Conventions. The etch rate R is the number of SiO₂ formula units removed per unit area and time. The surface has N adsorption sites per unit area, and θ is the fraction of them holding a CFx radical. The incident fluxes are Γ_R for CFx and Γ_i for Ar⁺. Every thermal rate constant is multiplied by N, so it has the unit of a flux. The logarithmic sensitivity of R to a positive parameter k is ∂ln R/∂ln k = (k/R) ∂R/∂k, with all other parameters fixed. For a flux it is called the apparent reaction order: n_R for CFx, n_i for Ar⁺. Ion energy, sticking probability and yields are held fixed when a flux is varied.

PROBLEM 1. Two fluxes and no thermal step

CFx sticks to empty sites with probability s. An ion removes Y formula units from a covered site and Y₀ from an empty one, with Y > Y₀ ≥ 0. Each unit removed from a covered site consumes b adsorbed radicals. Find the steady coverage, the etch rate and both reaction orders.

Solution. Write A = sΓ_R and B = bYΓ_i. The coverage balance is

N dθ/dt = A(1 − θ) − Bθ.

Setting it to zero gives

θ = A/(A + B).

The etch rate is the sum of the removal from covered and empty sites:

R = Γ_i [Yθ + Y₀(1 − θ)] = Γ_i (YA + Y₀B)/(A + B).

The radical flux enters through A alone. Hence

n_R = YA/(YA + Y₀B) − A/(A + B)
    = AB(Y − Y₀)/[(YA + Y₀B)(A + B)].

The ion flux enters through the prefactor and through B:

n_i = 1 + Y₀B/(YA + Y₀B) − B/(A + B).

Now Y₀B/(YA + Y₀B) = 1 − YA/(YA + Y₀B), and B/(A + B) = 1 − A/(A + B). Inserting both gives n_i = 1 − n_R, so

n_R + n_i = 1.

Since Y > Y₀, n_R is positive. The first form of n_i equals Y₀B/(YA + Y₀B) + A/(A + B), which is positive too. Both orders therefore lie between 0 and 1.

For Y₀ = 0 they become n_R = B/(A + B) and n_i = A/(A + B). When A/B → 0, the rate becomes first order in radicals and zero order in ions. When A/B → ∞, the two roles are exchanged.

PROBLEM 2. What a thermal step does to the flux orders

Take Y₀ = 0.
(a) Add thermal desorption of CFx at the rate Lθ per unit area, which removes no oxide. Find the three sensitivities.
(b) Replace ion etching and desorption by a thermal etching step that consumes adsorbed radicals at the rate Hθ and removes 1/b formula units per radical consumed. Find the two sensitivities.

Solution. (a) The balance A(1 − θ) = (B + L)θ gives θ = A/D with D = A + B + L. The etch rate is

R = YΓ_i A/D.

Logarithmic differentiation gives

n_R = 1 − A/D = (B + L)/D,
n_i = 1 − B/D = (A + L)/D,
∂ln R/∂ln L = −L/D.

The flux orders add up to

n_R + n_i = (B + L)/D + (A + L)/D = 1 + L/D,

which exceeds 1. Adding the thermal sensitivity −L/D restores the sum 1.

(b) The balance A(1 − θ) = Hθ gives θ = A/(A + H), so

R = Hθ/b = AH/[b(A + H)].

The sensitivities are

n_R = H/(A + H),
∂ln R/∂ln H = A/(A + H).

The flux order is now below 1, and the thermal sensitivity again completes the sum to 1.

A thermal step can thus move the sum of the flux orders to either side of 1. In (a) it competes with etching for the adsorbed radicals; in (b) it does the etching.

PROBLEM 3. Scaling of a general surface mechanism

Let a mechanism have coverages θ = (θ₁, …, θ_m) and positive parameters k = (k₁, …, k_p), each of which is an incident flux or a thermal rate constant. Each step r has the rate

w_r = k_q(r) f_r(θ),

where q(r) names the one parameter that drives the step. Several steps may share a parameter. The factors f_r depend on the coverages in any way but do not contain k. With constant stoichiometric numbers ν_jr and c_r,

N dθ_j/dt = G_j(θ; k) = Σ_r ν_jr w_r,
R = Σ_r c_r w_r.

For each k considered, there is one steady state θ*(k) in the allowed range of coverages, and this range does not depend on k. Show that multiplying all parameters by the same λ > 0 leaves the steady coverages unchanged and multiplies the steady etch rate by λ.

Solution. Each step rate contains one parameter to the first power. Therefore, at any fixed coverage,

G_j(θ; λk) = λ G_j(θ; k).

Insert θ = θ*(k). The right side vanishes for every j, so θ*(k) is also a steady state for the parameters λk. There is one such state by premise, hence

θ*(λk) = θ*(k).

The etch rate follows by inserting this coverage:

R(λk) = Σ_r c_r λk_q(r) f_r(θ*(λk))
      = λ Σ_r c_r k_q(r) f_r(θ*(k))
      = λR(k).

Common scaling changes the pace of all steps by one factor, while the balance between them stays the same. Uniqueness is what identifies the steady state after scaling with the one before it.

PROBLEM 4. The sum rule

Let θ*(k) be differentiable in the parameters, let the f_r be differentiable in the coverages, and let R be positive.
(a) Derive the sum of all logarithmic sensitivities.
(b) State what follows for the flux orders with and without thermal steps.
(c) Show by an example that linearity in one parameter is a needed premise.

Solution. (a) Differentiate R(λk) = λR(k) with respect to λ. The chain rule gives

Σ_q k_q ∂R/∂k_q (λk) = R(k).

Set λ = 1 and divide by R(k):

Σ_q ∂ln R/∂ln k_q = 1.

This is Euler's theorem for a function that is homogeneous of degree one. The same differentiation of θ*(λk) = θ*(k) gives

Σ_q ∂θ_j*/∂ln k_q = 0 for every j.

(b) Split the sum into fluxes and thermal constants:

Σ (flux orders) = 1 − Σ (thermal sensitivities).

Without thermal steps the second sum is empty, and the flux orders alone add up to 1. With thermal steps, the departure of the flux orders from 1 measures the summed thermal sensitivity with its sign reversed.

(c) Let a single step remove oxide at the rate R = CΓ_RΓ_i with constant C. This step is linear in each flux but contains two of them. Both orders are 1, so they do not add up to 1.

PROBLEM 5. SiO₂ under CFx and Ar⁺ with pairwise desorption

Return to the mechanism of Problem 1, with Y₀ > 0, and add a thermal step in which two adsorbed radicals leave together. Its rate is Kθ² events per unit area and time, and it removes no oxide. Show that the premises of the sum rule hold, and find the coverage and the three sensitivities.

Solution. Each event empties two sites, so the balance is

N dθ/dt = F(θ) = A(1 − θ) − Bθ − 2Kθ².

All step rates are linear in one of Γ_R, Γ_i and K. At the ends of the range, F(0) = A > 0 and F(1) < 0, since at θ = 1 the supply term vanishes and both loss terms remain. In between,

F′(θ) = −(A + B + 4Kθ) < 0.

F therefore has one zero between 0 and 1. Because F′ is not zero there, the implicit function theorem makes the zero a smooth function of the parameters. Solving the quadratic equation and choosing the positive root gives

θ = A/[(A + B)/2 + √((A + B)²/4 + 2KA)].

For the sensitivities put D = A + B + 4Kθ. Implicit differentiation of F = 0 gives

∂θ/∂ln Γ_R = A(1 − θ)/D,
∂θ/∂ln Γ_i = −Bθ/D,
∂θ/∂ln K = −2Kθ²/D.

Their sum is F/D = 0, as Problem 4 requires.

The etch rate is R = Γ_i [Y₀ + (Y − Y₀)θ]. With

g = (Y − Y₀)/[Y₀ + (Y − Y₀)θ],

the sensitivities of R are

n_R = gA(1 − θ)/D,
n_i = 1 − gBθ/D,
S_K = ∂ln R/∂ln K = −2gKθ²/D.

Hence n_R + n_i + S_K = 1 + gF/D = 1. Since Y > Y₀, S_K is negative, and the flux orders add up to more than 1.

PROBLEM 6. Application with numbers

The mechanism of Problem 5 is run with Γ_R = 2 × 10¹⁷ cm⁻² s⁻¹ and Γ_i = 10¹⁶ cm⁻² s⁻¹. The assumed model parameters are s = 0.1, b = 2, Y = 1, Y₀ = 0.1, K = 5 × 10¹⁵ cm⁻² s⁻¹ at the operating temperature, and a density n = 2 × 10²² cm⁻³ of formula units in the model oxide.
(a) Find the coverage and the etch velocity v = R/n.
(b) Find the sensitivities and check their sum.
(c) By what factor does v change when both fluxes are doubled at fixed K?
(d) Let K = K₀ exp(−E/k_BT) with constant K₀ and an assumed E = 0.5 eV, while all other parameters are independent of temperature. Find the apparent activation energy E_app = −d ln v/d(1/k_BT) from the flux orders.

Solution. (a) The supply and consumption constants are

A = sΓ_R = 2.00 × 10¹⁶ cm⁻² s⁻¹,
B = bYΓ_i = 2.00 × 10¹⁶ cm⁻² s⁻¹.

The root found in Problem 5 gives θ = 0.449. The etch rate is R = 5.05 × 10¹⁵ cm⁻² s⁻¹, and the velocity is v = 2.52 nm/s.

(b) Because n is constant, v has the same sensitivities as R:

n_R = 0.4009
n_i = 0.6727
S_K = -0.0736

The flux orders add up to 1.0736. Adding S_K gives 1, in agreement with the sum rule.

As K grows, the sum of the flux orders rises above 1 and then falls back towards it, while S_K dips below zero by the same amount, so the total stays at 1. The sensitivities are plotted against K, with Γ_R, Γ_i, s, b, Y and Y₀ held at the values given above.

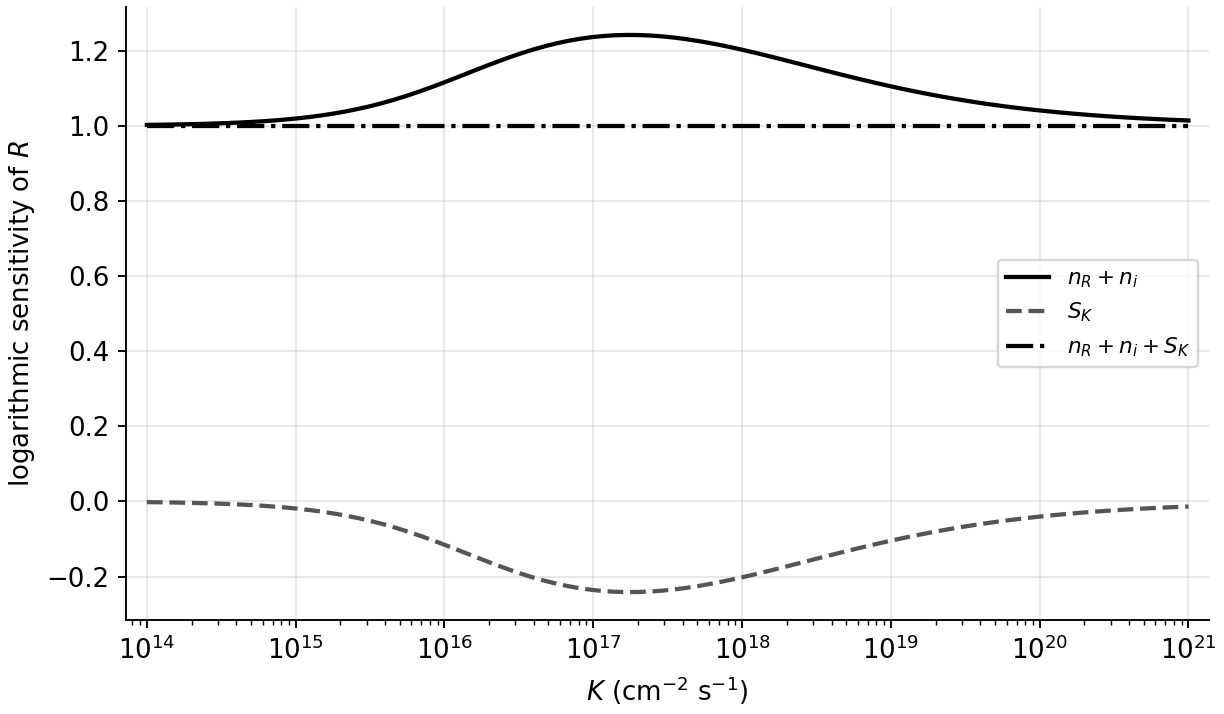

(c) Doubling both fluxes doubles A and B but leaves K unchanged. The coverage rises to 0.472, and

v(2Γ_R, 2Γ_i, K)/v(Γ_R, Γ_i, K) = 2.08.

The velocity more than doubles for a reason that the scaling law shows. Doubling Γ_R, Γ_i and K together would double v. Returning K to its original value then raises v further, since S_K is negative.

(d) Temperature enters through K alone, and d ln K/d(1/k_BT) = −E. Therefore

E_app = S_K E = (1 − n_R − n_i)E = −36.8 meV.

The negative sign means that heating lowers the etch rate in this model: faster pairwise desorption leaves fewer radicals for the ions to use. The two flux orders and E suffice for this result, and the value of K need not be known separately.